# Injection velocity of a two-dimensional subband at arbitrary degeneracy

For one parabolic two-dimensional subband in a ballistic transistor at high drain bias, I derive

$$v_{\rm inj}=\sqrt{\frac{2kT}{\pi m_x}}\;\frac{F_{1/2}(\eta)}{F_0(\eta)},\qquad \eta=\frac{\mu_S-E_0}{kT}.$$

Here $m_x$ is the mass along the channel, $\mu_S$ the source Fermi level and $E_0$ the subband edge at the top of the source–drain barrier. I write $k$ for Boltzmann's constant; wave-vector components carry a subscript. The Fermi integrals are normalized by the gamma function:

$$F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{t^j\,dt}{1+e^{t-\eta}},\qquad j>-1 .$$

## Premises and the valleys I treat

Transport runs along $x$, the channel width along $y$, and confinement along $z$. My premises are:

1. The subband edge $E_0(x)$ varies along $x$ alone and has its maximum $E_0$ at $x_0$. Electrons stay in their subband.
2. The kinetic energy is $\varepsilon=\hbar^2k_x^2/2m_x+\hbar^2k_y^2/2m_y$, with masses independent of position.
3. Motion along $x$ is semiclassical, without scattering and without tunnelling through the barrier.
4. Source and drain inject equilibrium Fermi distributions at temperature $T$, with Fermi levels $\mu_S$ and $\mu_D=\mu_S-qV_D$, where $q>0$ is the elementary charge.

For the valleys I use a silicon-type model: six equivalent ellipsoidal valleys, two on each cubic axis, with mass $m_l$ along the axis of the ellipsoid and a smaller mass $m_t$ across it. The film normal is [001] and the channel runs along [100]. The primed ladder consists of the four valleys whose long axis lies in the film plane, so their confinement mass is $m_t$. Two of them have their long axis along the channel. For this pair

$$m_x=m_l,\qquad m_y=m_t,\qquad g_v=2,$$

which makes it the primed pair with the heavy transport mass. I keep $m_x$, $m_y$ and $g_v$ general until the numbers, and include a spin factor of 2.

## Which contact fills which state

In steady state without collisions, the distribution obeys

$$v_x\frac{\partial f}{\partial x}-\frac{1}{\hbar}\frac{dE_0(x)}{dx}\frac{\partial f}{\partial k_x}=0 .$$

This says that $f$ is constant along a trajectory. The total energy is also constant along it, and so is $k_y$, because the potential does not depend on $y$.

I take an electron at $x_0$ with $k_x>0$ and follow it backwards in time. Its kinetic energy of motion along $x$ is

$$\varepsilon_x(x)=\varepsilon_x(x_0)+E_0-E_0(x)\ \ge\ \varepsilon_x(x_0)>0 .$$

Hence $v_x$ never vanishes on the way back, and the trajectory starts in the source. The same argument sends every state with $k_x<0$ at $x_0$ back to the drain. With $U=qV_D/kT$, the occupation at the barrier top is therefore

$$f=\begin{cases}\left[1+e^{\varepsilon/kT-\eta}\right]^{-1}, & k_x>0,\\[2pt]\left[1+e^{\varepsilon/kT-\eta+U}\right]^{-1}, & k_x<0.\end{cases}$$

## Density of the forward stream

The sheet density of electrons with $k_x>0$ is

$$n_+=2g_v\int_{k_x>0}\frac{dk_x\,dk_y}{(2\pi)^2}\,f .$$

I turn the elliptical energy contours into circles by setting

$$k_x=\frac{\sqrt{2m_xkT}}{\hbar}\,r\cos\theta,\qquad k_y=\frac{\sqrt{2m_ykT}}{\hbar}\,r\sin\theta .$$

Then $\varepsilon/kT=r^2$, the forward half-plane is $-\pi/2<\theta<\pi/2$, and

$$dk_x\,dk_y=\frac{2m_dkT}{\hbar^2}\,r\,dr\,d\theta,\qquad m_d=\sqrt{m_xm_y}.$$

The angular integral gives $\pi$. With $t=r^2$, the radial one gives

$$\int_0^\infty\frac{r\,dr}{1+e^{r^2-\eta}}=\frac12\int_0^\infty\frac{dt}{1+e^{t-\eta}}=\frac12F_0(\eta).$$

Collecting factors,

$$n_+=N_+F_0(\eta),\qquad N_+=\frac{g_vm_dkT}{2\pi\hbar^2}.$$

The integral $F_0$ is elementary. Since $-\ln(1+e^{\eta-t})$ is an antiderivative of $1/(1+e^{t-\eta})$,

$$F_0(\eta)=\ln(1+e^\eta).$$

## Flux of the forward stream

The velocity along the channel is

$$v_x=\frac{\hbar k_x}{m_x}=\sqrt{\frac{2kT}{m_x}}\;r\cos\theta .$$

The forward particle flux per unit width is the density integral with $v_x$ inserted. Its angular part is now $\int_{-\pi/2}^{\pi/2}\cos\theta\,d\theta=2$, and its radial part is

$$\int_0^\infty\frac{r^2\,dr}{1+e^{r^2-\eta}}=\frac12\int_0^\infty\frac{t^{1/2}\,dt}{1+e^{t-\eta}}=\frac12\Gamma\!\left(\tfrac32\right)F_{1/2}(\eta)=\frac{\sqrt\pi}{4}F_{1/2}(\eta).$$

The prefactors of the $k$-space sum are the same in flux and density, so they cancel in the ratio:

$$\frac{J_+}{n_+}=\sqrt{\frac{2kT}{m_x}}\;\frac{2\cdot\frac{\sqrt\pi}{4}F_{1/2}(\eta)}{\pi\cdot\frac12F_0(\eta)}=\sqrt{\frac{2kT}{\pi m_x}}\;\frac{F_{1/2}(\eta)}{F_0(\eta)}.$$

The transverse mass has dropped out at fixed $\eta$. It enters again when I fix the density.

## The high-bias limit

The backward stream has the same integrals with $\eta$ replaced by $\eta-U$, and its flux has the opposite sign. With

$$v_T=\sqrt{\frac{2kT}{\pi m_x}},$$

the net flux divided by the total density at the barrier top is

$$v(U)=v_T\,\frac{F_{1/2}(\eta)-F_{1/2}(\eta-U)}{F_0(\eta)+F_0(\eta-U)} .$$

From $1/(1+e^{t-\eta+U})<e^{\eta-U-t}$ I get $0<F_j(\eta-U)<e^{\eta-U}$ for $j=0$ and $j=1/2$. At fixed $\eta$ both backward terms vanish as $U\to\infty$. The limit is the injection velocity:

$$\boxed{\,v_{\rm inj}=\lim_{U\to\infty}v(U)=v_T\,\frac{F_{1/2}(\eta)}{F_0(\eta)}\,}$$

I can also bound the difference at finite bias. Let $a=F_0(\eta-U)/F_0(\eta)$ and $b=F_{1/2}(\eta-U)/F_{1/2}(\eta)$. Then

$$1-\frac{v(U)}{v_{\rm inj}}=1-\frac{1-b}{1+a}=\frac{a+b}{1+a}<a+b<e^{\eta-U}\left[\frac1{F_0(\eta)}+\frac1{F_{1/2}(\eta)}\right].$$

## The velocity rises with degeneracy

Let $f(t)=1/(1+e^{t-\eta})$, and let angle brackets denote the average over $t>0$ with weight $f(t)$. The result reads

$$\frac{v_{\rm inj}}{v_T}=\frac{2}{\sqrt\pi}\,\langle\sqrt t\,\rangle .$$

Because $\partial f/\partial\eta=f(1-f)$, differentiating the normalized average gives a covariance:

$$\frac{d\langle\sqrt t\,\rangle}{d\eta}=\langle\sqrt t\,(1-f)\rangle-\langle\sqrt t\,\rangle\langle1-f\rangle .$$

Both $\sqrt t$ and $1-f(t)$ increase with $t$. The covariance of two increasing functions can be written as half the double average of $(\sqrt t-\sqrt{t'})\,[f(t')-f(t)]$, whose two factors have the same sign. It is positive, so at fixed temperature $v_{\rm inj}$ increases strictly with $\eta$.

## Non-degenerate limit

For $\eta<0$, I expand the Fermi function in powers of $e^{\eta-t}$ and integrate term by term:

$$F_j(\eta)=e^\eta-\frac{e^{2\eta}}{2^{j+1}}+\dots$$

Dividing the two series gives

$$\frac{F_{1/2}(\eta)}{F_0(\eta)}=1+\left(\frac12-\frac1{2^{3/2}}\right)e^\eta+O(e^{2\eta}).$$

As $\eta\to-\infty$, $v_{\rm inj}\to v_T$. This is the mean forward velocity of a half-Maxwellian:

$$\sqrt{\frac{2kT}{m_x}}\,\frac{\int_0^\infty u\,e^{-u^2}du}{\int_0^\infty e^{-u^2}du}=\sqrt{\frac{2kT}{m_x}}\,\frac{1/2}{\sqrt\pi/2}=v_T .$$

Together with the monotonic rise, it follows that $v_{\rm inj}>v_T$ at every finite $\eta$.

## Degenerate limit

For $\eta>0$, I define the Fermi velocity along the channel by

$$v_F=\sqrt{\frac{2(\mu_S-E_0)}{m_x}}=\sqrt{\frac{2kT\eta}{m_x}} .$$

I integrate the numerator by parts. The boundary terms vanish, and

$$\Gamma\!\left(\tfrac32\right)F_{1/2}(\eta)=\frac23\int_0^\infty t^{3/2}\,\frac{dt}{4\cosh^2[(t-\eta)/2]} .$$

For large $\eta$, the weight $1/\{4\cosh^2[(t-\eta)/2]\}$ is a peak at $t=\eta$, even about its centre. Its area is 1 and its second moment is $\pi^2/3$, up to exponentially small contributions from the cut at $t=0$. I expand $t^{3/2}$ about $\eta$. The odd terms cancel, while the second-order term contributes

$$\frac12\cdot\frac34\,\eta^{-1/2}\cdot\frac{\pi^2}{3}=\frac{\pi^2}{8}\eta^{-1/2}.$$

Therefore

$$F_{1/2}(\eta)=\frac{4}{3\sqrt\pi}\,\eta^{3/2}\left[1+\frac{\pi^2}{8\eta^2}+O(\eta^{-4})\right].$$

The denominator is $F_0(\eta)=\eta+\ln(1+e^{-\eta})$, which differs from $\eta$ by an exponentially small term. Hence

$$v_{\rm inj}=\frac{4v_F}{3\pi}\left[1+\frac{\pi^2}{8\eta^2}+O(\eta^{-4})\right].$$

The prefactor has a direct geometric check. At zero temperature the forward states fill half a disc in the scaled velocity plane. The mean of $v_x$ is the centroid distance of a half-disc of radius $v_F$:

$$\frac{\int_{-\pi/2}^{\pi/2}\cos\theta\,d\theta\int_0^{v_F}w^2dw}{\pi v_F^2/2}=\frac{2v_F^3/3}{\pi v_F^2/2}=\frac{4v_F}{3\pi}.$$

## Fixing the density instead of the Fermi level

At high bias the density at the barrier top is $n=n_+$. Inverting $n=N_+\ln(1+e^\eta)$ gives

$$\eta=\ln\!\left(e^{n/N_+}-1\right).$$

I now look for the zero-temperature velocity at the same density. As $T\to0$ at fixed $n$, the ratio $n/N_+$ grows without limit and $kT\eta\to kTn/N_+=2\pi\hbar^2n/(g_vm_d)$. Inserting this into $4v_F/(3\pi)$ gives

$$v_{\rm cold}=\frac{4}{3\pi}\sqrt{\frac{4\pi\hbar^2n}{g_vm_dm_x}}=\frac{8\hbar}{3}\sqrt{\frac{n}{\pi g_vm_dm_x}} .$$

This is a lower bound on $v_{\rm inj}$ at any temperature. To prove it, let $u=F_0(\eta)=n/N_+$ and let $\Theta$ be the unit step. The functions $f(t)$ and $\Theta(u-t)$ have the same integral $u$, so

$$\int_0^\infty\sqrt t\,[f-\Theta(u-t)]\,dt=\int_0^\infty(\sqrt t-\sqrt u)\,[f-\Theta(u-t)]\,dt>0 .$$

The last step holds because both factors are negative for $t<u$ and both are positive for $t>u$. The step distribution contributes $\frac23u^{3/2}$, so

$$F_{1/2}(\eta)>\frac{4}{3\sqrt\pi}F_0(\eta)^{3/2},\qquad v_{\rm inj}>\frac{4}{3\pi}\sqrt{\frac{2kT}{m_x}F_0(\eta)}=v_{\rm cold}.$$

The last equality uses $F_0=n/N_+$. Since $F_0(\eta)>\eta$, for $\eta>0$ I also have $v_{\rm cold}>4v_F/(3\pi)$. Both limiting velocities, thermal and degenerate, therefore lie below the full result.

I tabulate the full ratio beside the cold value at the same density:

| $\eta$ | $v_{\rm inj}/v_T$ | $v_{\rm cold}/v_T$ |
|---:|---:|---:|
| −4 | 1.003 | 0.1013 |
| 0 | 1.104 | 0.6263 |
| 4 | 1.621 | 1.508 |
| 12 | 2.628 | 2.606 |

## What the heavy mass does within the primed ladder

The other primed pair has its long axis along $y$, so $m_x=m_t$ and $m_y=m_l$. Its confinement mass is again $m_t$. In the same confining potential, its subbands have the same edges as those of the heavy pair. Its $m_d$ is the same as well, because $m_d$ contains the product of the in-plane masses.

For subbands of equal index, the two pairs thus share $\eta$ and hold equal densities. Their injection velocities differ through $m_x$ alone:

$$\frac{v_{\rm inj}^{\rm light}}{v_{\rm inj}^{\rm heavy}}=\sqrt{\frac{m_l}{m_t}} .$$

This ratio holds at any degeneracy. Because the densities are equal, the average velocity over both pairs is the plain mean of the two velocities.

## Numerical illustration

I take the lowest primed subband of the heavy pair in the silicon-type model. The assumed masses are $m_l=$ 0.9 $m_e$ and $m_t=$ 0.2 $m_e$, where $m_e$ is the free-electron mass, so the velocities below are the model's. The given conditions are $T=$ 300 K, a drain bias of 0.6 V, and a forward density at the barrier top of $n=$ 6 × 10¹² cm$^{-2}$ in this pair.

**Degeneracy.** The in-plane mass is $m_d=$ 0.424 $m_e$, which gives $N_+=$ 4.58 × 10¹² cm$^{-2}$. Then

- $F_0=n/N_+=$ 1.31
- $\eta=\ln(e^{n/N_+}-1)=$ 0.995
- $F_{1/2}(\eta)=$ 1.57

**Velocity.** The thermal velocity is $v_T=$ 5.67 × 10⁶ cm/s. Multiplying by $F_{1/2}/F_0=$ 1.20 gives

$v_{\rm inj}=$ **6.80 × 10⁶ cm/s**.

**Comparison with the limits.** Degeneracy raises the velocity by 19.9 percent above $v_T$. The zero-temperature value at the same density is $v_{\rm cold}=$ 4.88 × 10⁶ cm/s, and $4v_F/(3\pi)$ evaluated at the actual $\eta$ is 4.26 × 10⁶ cm/s. All three limiting values lie below $v_{\rm inj}$, as the inequalities require, and $v_T$ is the closest of them.

At what density does the injection velocity pass from its thermal to its degenerate limit? The plot shows $v_{\rm inj}$, $v_T$ and $v_{\rm cold}$ for the heavy pair against $n$, with the temperature held at 300 K and the masses as above. The two limits cross at $n=9\pi N_+/16=$ 8.10 × 10¹² cm$^{-2}$, somewhat above the density of the example, and around this crossing the full result runs visibly above both.

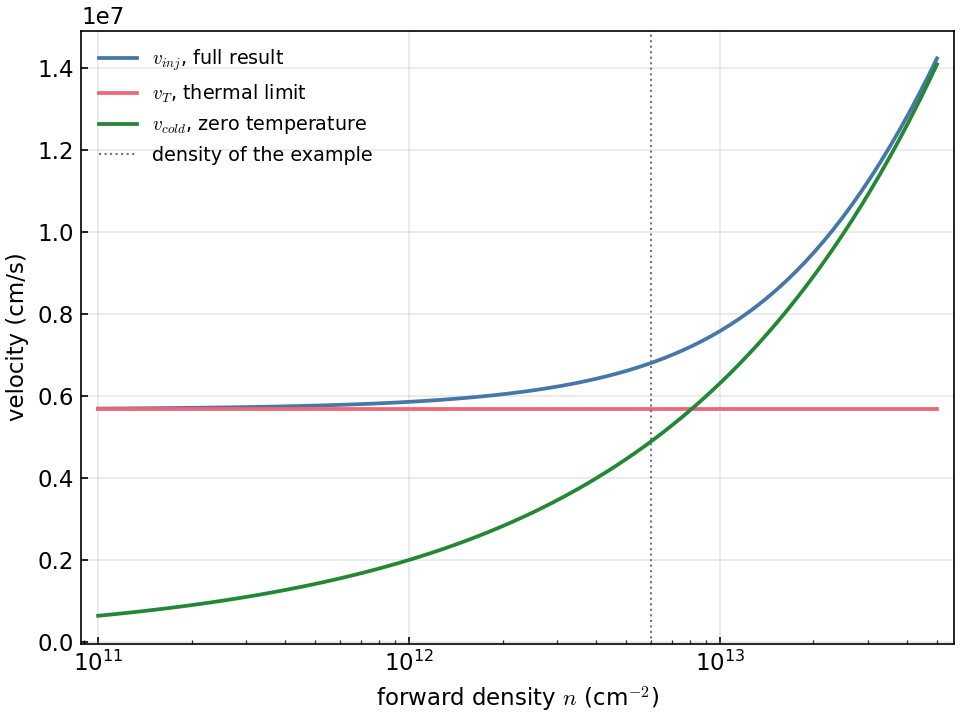

**Drain bias.** The bound on the relative difference between $v(U)$ and $v_{\rm inj}$ is 3.2 × 10⁻¹⁰ at this bias, so the high-bias formula serves here to the figures printed.

**Current.** This pair carries $qnv_{\rm inj}=$ 654 A/m, which is the same number in µA per µm of width.

**The light pair.** At the same $\eta$ the other primed pair has an injection velocity of 1.44 × 10⁷ cm/s, larger by the factor $\sqrt{m_l/m_t}=$ 2.12. The mean over the two equally filled pairs is 1.06 × 10⁷ cm/s.